\section*{Measure-preserving Trotter integrator for Nos\'e--Hoover chains}

\textbf{Problem.} (a) Find conditions under which a product of flows preserves a measure $\sqrt g\,dx$, is reversible and is of second order. (b) Construct such a product for a Nos\'e--Hoover chain, with a long outer step for the slow forces. (c) Carry the construction over to the isokinetic chain. (d) Evaluate one outer step for an ion in a model of molten NaCl.

\subsection*{Premises and conventions}

The state $x$ obeys $\dot x=v(x)$ with $v=\sum_k v_k$. Each part $v_k$ is smooth and has a flow $\phi_k^h$, defined for all real $h$, which advances a state by the time $h$ along $\dot x=v_k(x)$. With the Liouville operator $L_k=v_k\cdot\nabla$, the operator $e^{hL_k}$ composes a function with $\phi_k^h$, so a Trotter product of such operators corresponds to a product of flows. Products of maps act from right to left, and arithmetic is taken to be free of rounding.

The weight is written $\sqrt g=e^{w(x)}$ with smooth $w$. By the change-of-variables theorem, a smooth invertible map $\Psi$ with Jacobian determinant $J>0$ preserves $\sqrt g\,dx$ if
\begin{equation}
e^{w(\Psi(x))}J(x)=e^{w(x)}.
\label{eq:measure}
\end{equation}
A symmetric splitting is a product
\begin{equation}
\Psi^h=\phi_{k_r}^{\gamma_r h}\cdots\phi_{k_2}^{\gamma_2 h}\,\phi_{k_1}^{\gamma_1 h}
\label{eq:split}
\end{equation}
in which the sequence of pairs $(k_i,\gamma_i)$ reads the same in both directions and the fractions $\gamma_i$ belonging to each part $v_k$ add up to one.

\subsection*{(a) The three properties}

\textbf{Measure.} The matrix $D=\partial\phi_k^h/\partial x$ obeys $dD/dh=(\partial v_k/\partial x)D$, with $D$ equal to the identity at $h=0$. Jacobi's formula for $J_k=\det D$ gives $d\ln J_k/dh=\nabla\cdot v_k$, evaluated at $\phi_k^h(x)$. Therefore
\begin{equation}
\frac{d}{dh}\left[w(\phi_k^h(x))+\ln J_k\right]
=v_k\cdot\nabla w+\nabla\cdot v_k
=e^{-w}\,\nabla\cdot(e^{w}v_k).
\end{equation}
If every part satisfies
\begin{equation}
\nabla\cdot(\sqrt g\,v_k)=0,
\label{eq:div}
\end{equation}
the bracket keeps its initial value $w(x)$, so each flow obeys \eqref{eq:measure}. Let $x_0,\dots,x_r$ be the states that the product \eqref{eq:split} passes through. By the chain rule the determinants multiply:
\begin{equation}
J=\prod_{i=1}^{r}e^{w(x_{i-1})-w(x_i)}=e^{w(x_0)-w(x_r)}.
\end{equation}
Thus $\Psi^h$ preserves $\sqrt g\,dx$ for every $h$.

\textbf{Reversibility.} Inverting \eqref{eq:split} reverses the order of the factors and the sign of each time. The sequence is symmetric, so
\begin{equation}
(\Psi^h)^{-1}=\Psi^{-h}.
\label{eq:sym}
\end{equation}
Let the time reversal $R$ be a linear map with $R^2=1$, and require of every part
\begin{equation}
v_k(Rx)=-R\,v_k(x).
\label{eq:rev}
\end{equation}
If $x(t)$ solves $\dot x=v_k(x)$, then by \eqref{eq:rev} so does $Rx(-t)$, which means $R\phi_k^hR=\phi_k^{-h}$. Inserting $R^2=1$ between all factors of \eqref{eq:split} gives
\begin{equation}
R\Psi^hR=\Psi^{-h}=(\Psi^h)^{-1}.
\end{equation}
A step, a reversal, a second step and a second reversal therefore restore the initial state.

\textbf{Order.} Because the fractions of each part add up to one, Taylor expansion gives $\Psi^h(x)=x+hv+h^2a(x)+O(h^3)$ with some coefficient $a$. Applying $\Psi^{-h}$ to this expression yields
\begin{equation}
\Psi^{-h}(\Psi^h(x))=x+h^2\left[2a-(v\cdot\nabla)v\right]+O(h^3).
\end{equation}
By \eqref{eq:sym} the left side equals $x$, so $a=\tfrac12(v\cdot\nabla)v$. This is the coefficient $\ddot x/2$ of the true solution, and the error of one step is $O(h^3)$.

Suppose that the true and numerical trajectories stay in a bounded convex region up to the time $t$. For small $h>0$, smoothness provides positive constants $C$ and $\Lambda$ such that one step errs by at most $Ch^3$ and stretches distances by at most $1+\Lambda h$. The error after $l$ steps obeys $e_{l+1}\le(1+\Lambda h)e_l+Ch^3$ with $e_0=0$. Summing the geometric series gives, for $lh\le t$,
\begin{equation}
e_l\le Ch^3\,\frac{(1+\Lambda h)^l-1}{\Lambda h}\le\frac{C}{\Lambda}\left(e^{\Lambda t}-1\right)h^2 .
\end{equation}

\textbf{Result.} Condition \eqref{eq:div} gives preservation of the measure, symmetry gives second order, and symmetry together with \eqref{eq:rev} gives reversibility.

\subsection*{(b) The Nos\'e--Hoover chain}

Take $N_f$ unconstrained Cartesian coordinates $q_i$ with masses $m_i$, momenta $p_i$ and forces $F_i=-\partial U/\partial q_i$. The potential $U$ is smooth and $e^{-\beta U}$ is integrable, where $\beta=1/k_BT$. The chain has $M$ links with positions $\eta_j$, velocities $\xi_j$ and masses $Q_j>0$. Define
\begin{equation}
K_0=\sum_i\frac{p_i^2}{2m_i},\qquad K_j=\tfrac12Q_j\xi_j^2,\qquad
G_j=\frac{2K_{j-1}-\nu_jk_BT}{Q_j},
\end{equation}
with $\nu_1=N_f$ and $\nu_j=1$ for $j\ge2$. With the convention $\xi_{M+1}=0$, the equations of motion are
\begin{equation}
\dot q_i=\frac{p_i}{m_i},\qquad \dot p_i=F_i-\xi_1p_i,\qquad
\dot\xi_j=G_j-\xi_{j+1}\xi_j,\qquad \dot\eta_j=\xi_j .
\label{eq:nhc}
\end{equation}

\textbf{Weight and conserved energy.} The friction terms give $\nabla\cdot v=-N_f\xi_1-\sum_{j\ge2}\xi_j$. The full field satisfies \eqref{eq:div} when $\dot w=-\nabla\cdot v$, which is achieved by
\begin{equation}
\sqrt g=e^w,\qquad w=N_f\eta_1+\sum_{j=2}^M\eta_j=\sum_{j=1}^M\nu_j\eta_j .
\end{equation}
From \eqref{eq:nhc},
\begin{equation}
\frac{d}{dt}(U+K_0)=-2K_0\xi_1,\qquad
\dot K_j=\xi_j(2K_{j-1}-\nu_jk_BT)-2K_j\xi_{j+1}.
\end{equation}
In the rate of $H_0=U+\sum_{j=0}^MK_j$ the terms containing a $K_j$ cancel in pairs, leaving $\dot H_0=-k_BT\dot w$. The equations of motion thus conserve
\begin{equation}
H'=H_0+k_BT\,w .
\label{eq:energy}
\end{equation}

\textbf{Factors.} Distribute the terms of \eqref{eq:nhc} over the following flows, in which unlisted variables stay fixed:
\begin{equation}
\begin{aligned}
A^h&:\quad q_i\to q_i+hp_i/m_i,\\
B^h&:\quad p_i\to p_i+hF_i,\\
C_j^h&:\quad \xi_j\to\xi_j+hG_j,\\
S_1^h&:\quad p_i\to p_ie^{-\xi_1h},\qquad \eta_1\to\eta_1+\xi_1h,\\
S_j^h&:\quad \xi_{j-1}\to\xi_{j-1}e^{-\xi_jh},\qquad \eta_j\to\eta_j+\xi_jh\qquad(j\ge2).
\end{aligned}
\label{eq:factors}
\end{equation}
Each of $A$, $B$ and $C_j$ shifts some variables at a rate independent of those variables. Its field has no divergence and leaves $w$ unchanged, so \eqref{eq:div} holds.

In $S_j$ the velocity $\xi_j$ is constant, so the friction equation integrates to the stated exponential. The Jacobian matrix is triangular, with $\nu_j$ diagonal entries $e^{-\xi_jh}$ and all others equal to one. Hence
\begin{equation}
J=e^{-\nu_j\xi_jh},\qquad e^{\Delta w}=e^{\nu_j\xi_jh},\qquad Je^{\Delta w}=1 .
\end{equation}
For $j=1$, the contraction $e^{-N_f\xi_1h}$ of momentum space cancels the change of $e^{N_f\eta_1}$. A scaling separated from its shift of $\eta_j$ would have $e^{-w}\nabla\cdot(e^wv_k)=-\nu_j\xi_j$ and would violate \eqref{eq:div}.

Let $R$ change the signs of all $p_i$ and $\xi_j$. In every part, the rates of $q_i$ and $\eta_j$ are odd under $R$ and the rates of $p_i$ and $\xi_j$ are even. This is condition \eqref{eq:rev}.

\textbf{Integrator.} Collect the thermostat factors in the symmetric block
\begin{equation}
\Theta^h=C_M^{h/2}S_M^{h/2}\cdots C_2^{h/2}S_2^{h/2}\,C_1^{h/2}S_1^{h}C_1^{h/2}\,S_2^{h/2}C_2^{h/2}\cdots S_M^{h/2}C_M^{h/2}.
\label{eq:block}
\end{equation}
Write the force as a sum $F^{\rm f}+F^{\rm s}$ of smooth fast and slow parts that depend on the coordinates, with kicks $B_{\rm f}$ and $B_{\rm s}$. For an outer step $\Delta t$ and $n$ inner steps $\delta=\Delta t/n$, set
\begin{equation}
\Psi^{\Delta t}=B_{\rm s}^{\Delta t/2}
\left[B_{\rm f}^{\delta/2}A^{\delta/2}\,\Theta^{\delta}\,A^{\delta/2}B_{\rm f}^{\delta/2}\right]^{n}
B_{\rm s}^{\Delta t/2}.
\label{eq:integrator}
\end{equation}
The sequence is symmetric, and each part acts for the total time $\Delta t$. By part (a), this map preserves $\sqrt g\,dx$ and is reversible for every $\Delta t$, and it is of second order as $\Delta t\to0$ at fixed $n$.

\textbf{Canonical density.} Let $y$ denote all variables other than the $\eta_j$. The new value $y'$ is independent of the $\eta_j$, which are shifted by functions of $y$. The Jacobian matrix is therefore block triangular, and $J=\det(\partial y'/\partial y)=e^{-\Delta w}$. For the density $f\propto e^{-\beta H_0}$, definition \eqref{eq:energy} then gives
\begin{equation}
f(y')\,J=f(y)\,e^{-\beta\Delta H'} .
\label{eq:density}
\end{equation}
The flow of the full field obeys this relation with $\Delta H'=0$, so $f$ is stationary under the equations of motion, and its marginal in the coordinates is proportional to $e^{-\beta U}$. For the integrator, $e^{-\beta\Delta H'}$ measures the departure from stationarity. Integrating \eqref{eq:density} over $y$ with normalized $f$ gives $\langle e^{-\beta\Delta H'}\rangle_f=1$ for every step length.

\subsection*{(c) The isokinetic chain}

Now give each coordinate its own chain with $M\ge2$. The formulas are written for one coordinate with velocity $u$; for several, $w$ and the terms of $H_0$ other than $U$ are summed over the coordinates. The velocities $\xi_j$ with $j\ge2$ obey \eqref{eq:nhc}, while
\begin{equation}
\dot q=u,\qquad \dot u=\frac Fm-\lambda u,\qquad \dot\xi_1=-(\lambda+\xi_2)\xi_1 .
\label{eq:iso}
\end{equation}
The multiplier $\lambda$ maintains the constraint $mu^2+K_1=k_BT$. Setting the time derivative of the constraint to zero gives $2uF-2\lambda mu^2-2(\lambda+\xi_2)K_1=0$, so
\begin{equation}
\lambda=\frac{uF-K_1\xi_2}{k_BT}.
\end{equation}

\textbf{Solving the constraint.} The equation for $\xi_1$ is homogeneous in $\xi_1$, so its sign is conserved; take $\xi_1>0$. This half of the constraint ellipse is parametrized by a real number $s$:
\begin{equation}
u=c\tanh s,\qquad \xi_1=\sqrt{\frac{2k_BT}{Q_1}}\,\operatorname{sech}s,\qquad c=\sqrt{\frac{k_BT}{m}} .
\label{eq:param}
\end{equation}
Then $K_1=k_BT\operatorname{sech}^2s$ and $\lambda=(F/mc)\tanh s-\xi_2\operatorname{sech}^2s$. Inserting these and $\dot u=c\,\dot s\operatorname{sech}^2s$ into \eqref{eq:iso} gives
\begin{equation}
\dot q=c\tanh s,\qquad \dot s=\frac{F}{mc}+\xi_2\tanh s,\qquad
G_2=\frac{k_BT}{Q_2}\left(2\operatorname{sech}^2s-1\right).
\label{eq:reduced}
\end{equation}

\textbf{Weight and conserved energy.} In the variables $y=(q,s,\xi_2,\dots,\xi_M)$ the divergence is $\xi_2\operatorname{sech}^2s-\sum_{j\ge3}\xi_j$. To make $\dot w$ its negative, discard $\eta_1$, keep $\dot\eta_j=\xi_j$ for $j\ge3$, and define
\begin{equation}
\dot\eta_2=-\xi_2\operatorname{sech}^2s,\qquad w=\sum_{j=2}^M\eta_j,\qquad
H_0=U+k_BT\ln\cosh s+\sum_{j=2}^MK_j .
\end{equation}
The force terms cancel in $\dot H_0$ because $k_BT/mc=c$, and the chain terms cancel in pairs as before. What remains is
\begin{equation}
\frac{\dot H_0}{k_BT}=\xi_2\tanh^2s+\xi_2\left(2\operatorname{sech}^2s-1\right)-\sum_{j\ge3}\xi_j=-\dot w .
\end{equation}
Thus $H'$ of \eqref{eq:energy} is again conserved.

\textbf{Factors.} The drift becomes $q\to q+hc\tanh s$, the kick becomes $s\to s+hF/mc$, and $C_2$ uses $G_2$ from \eqref{eq:reduced}. These are shifts of the kind treated in (b), and the factors with $j\ge3$ are those of \eqref{eq:factors}.

The new factor $S_2$ solves $\dot s=\xi_2\tanh s$ together with the equation for $\eta_2$, at fixed $\xi_2$. These equations can be written $d(\sinh s)/dt=\xi_2\sinh s$ and $\dot\eta_2=-\xi_2+d(\ln\cosh s)/dt$, so
\begin{equation}
S_2^h:\quad \sinh s'=e^{\xi_2h}\sinh s,\qquad
\eta_2'=\eta_2-\xi_2h+\ln\frac{\cosh s'}{\cosh s}.
\label{eq:scale}
\end{equation}
The Jacobian matrix is triangular, and differentiating the first relation gives
\begin{equation}
J=\frac{\partial s'}{\partial s}=e^{\xi_2h}\,\frac{\cosh s}{\cosh s'}=e^{-(\eta_2'-\eta_2)} ,
\label{eq:scalejac}
\end{equation}
which is \eqref{eq:measure}. Let $R$ change the signs of $s$ and of the $\xi_j$ with $j\ge2$. The rates of $q$ and $\eta_j$ are then odd and those of $s$ and $\xi_j$ even, so \eqref{eq:rev} holds for every part.

Delete $C_1$ and $S_1$ from \eqref{eq:block}, so that $S_2^h$ becomes the central factor. The product \eqref{eq:integrator} is then measure preserving, reversible and of second order for the isokinetic chain. Relation \eqref{eq:density} carries over, and the stationary density of the equations of motion again has the marginal $e^{-\beta U}$. By \eqref{eq:param} the constraint holds after every factor. Since $|\tanh s|<1$ and the drifts last $\Delta t$ in total, one outer step obeys
\begin{equation}
|\Delta q|<c\,\Delta t
\label{eq:bound}
\end{equation}
whatever the size of the forces.

\subsection*{(d) One outer step in a model of molten NaCl}

Consider one Cartesian coordinate of a Na$^+$ ion of mass 22.99 amu at $T=1200$ K, with $M=2$. The rest of the melt is represented by the model forces $F^{\rm f}=-m\omega_{\rm f}^2q$ and $F^{\rm s}=-m\omega_{\rm s}^2q$, with assumed values $\omega_{\rm f}=40$ ps$^{-1}$ and $\omega_{\rm s}=10$ ps$^{-1}$. The thermostat mass is $Q_2=k_BT\tau^2$ with an assumed $\tau=50$ fs, and $Q_1$ has dropped out of \eqref{eq:reduced}. The results below belong to this model.

Take $\Delta t=80$ fs, which exceeds half the fast period, $\pi/\omega_{\rm f}=78.5$ fs. With $n=8$ the inner step is $\delta=10$ fs. The limiting speed is $c=6.59$ \AA\,ps$^{-1}$. Start from $q=0.1$ \AA, $s=0.5$, $\xi_2=10$ ps$^{-1}$ and $\eta_2=0$.

The slow half kick gives $s=0.4393$, and the first fast half kick gives $s=0.3178$. The half drift moves the ion to $q=0.1101$ \AA, and $C_2^{\delta/2}$ gives $\xi_2=11.62$ ps$^{-1}$. Equations \eqref{eq:scale} and \eqref{eq:scalejac} then yield $s'=0.3555$, $\eta_2'=-0.1040$ and the determinant 1.1096.

Continuing through \eqref{eq:integrator} produces the table. Its last column is the accumulated determinant of $\partial(q',s',\xi_2')/\partial(q,s,\xi_2)$, obtained by differentiating the maps without reference to $\eta_2$.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Stage & $q$ (\AA) & $s$ & $\xi_2$ (ps$^{-1}$) & $\eta_2$ & $J$\\
\hline
First slow kick & 0.1000 & 0.4393 & 10.00 & 0 & 1\\
Inner step 2 & 0.1257 & -0.0820 & 17.12 & -0.2548 & 1.2901\\
Inner step 4 & 0.0735 & -0.7530 & 22.26 & -0.5849 & 1.7948\\
Inner step 6 & -0.0281 & -1.2094 & 20.69 & -0.7617 & 2.1419\\
Inner step 8 & -0.1393 & -1.1247 & 17.30 & -0.8712 & 2.3898\\
Last slow kick & -0.1393 & -1.0402 & 17.30 & -0.8712 & 2.3898\\
\hline
\end{tabular}
\end{center}

The ion moves by 0.239 \AA, within the bound of 0.527 \AA\ set by \eqref{eq:bound}. With $U=\tfrac12m(\omega_{\rm f}^2+\omega_{\rm s}^2)q^2$, the initial and final states give $\beta\Delta H_0=0.7777$, and adding $\Delta\eta_2$ gives $\beta\Delta H'=-0.0935$. The factor in \eqref{eq:density} is therefore $e^{-\beta\Delta H'}=1.098$, so this finite step does not leave $f$ stationary.

The step expands the plain volume element by $J=2.3898$, while the weight $\sqrt g$ is multiplied by $e^{\Delta\eta_2}=0.4184$. Their product is
\begin{equation}
J\,e^{\Delta\eta_2}=1.000000,
\end{equation}
so the long outer step preserves $\sqrt g\,dx$, as \eqref{eq:measure} requires.

The volume factor $J$ is compared in the figure with the weight factor $e^{\Delta\eta_2}$ for a single $S_2^\delta$, the only factor of this step that changes either of them. Both are plotted from \eqref{eq:scale} and \eqref{eq:scalejac} against the incoming $s$, at $\delta=10$ fs and the value $\xi_2=11.62$ ps$^{-1}$ of the first inner step, whose $s=0.3178$ is marked. The expansion peaks at $J=e^{\xi_2\delta}=1.123$ for an ion at rest and fades as the speed approaches $c$ at large $|s|$, while the weight shrinks so that the product equals one for every $s$.

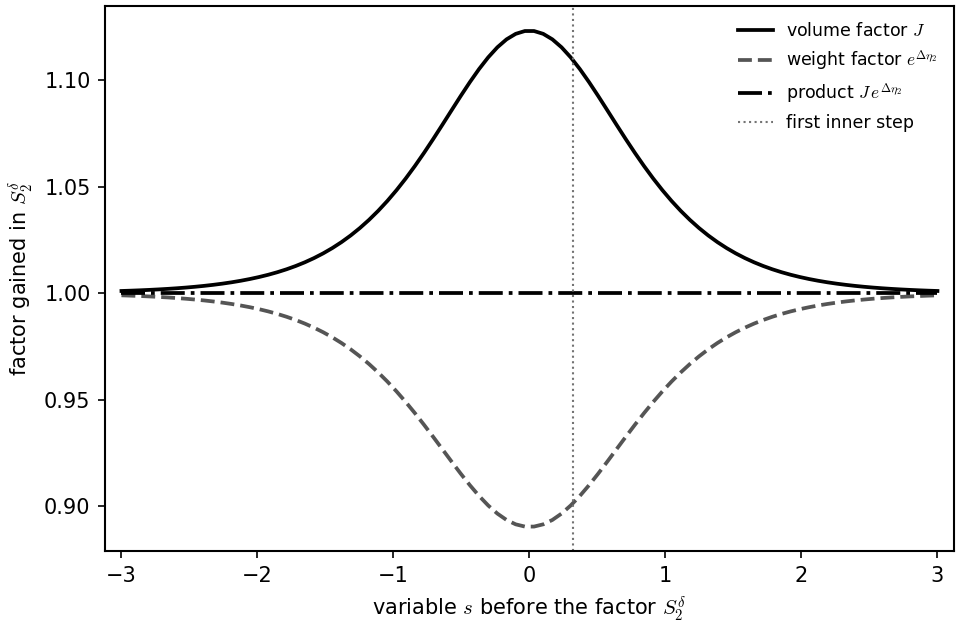

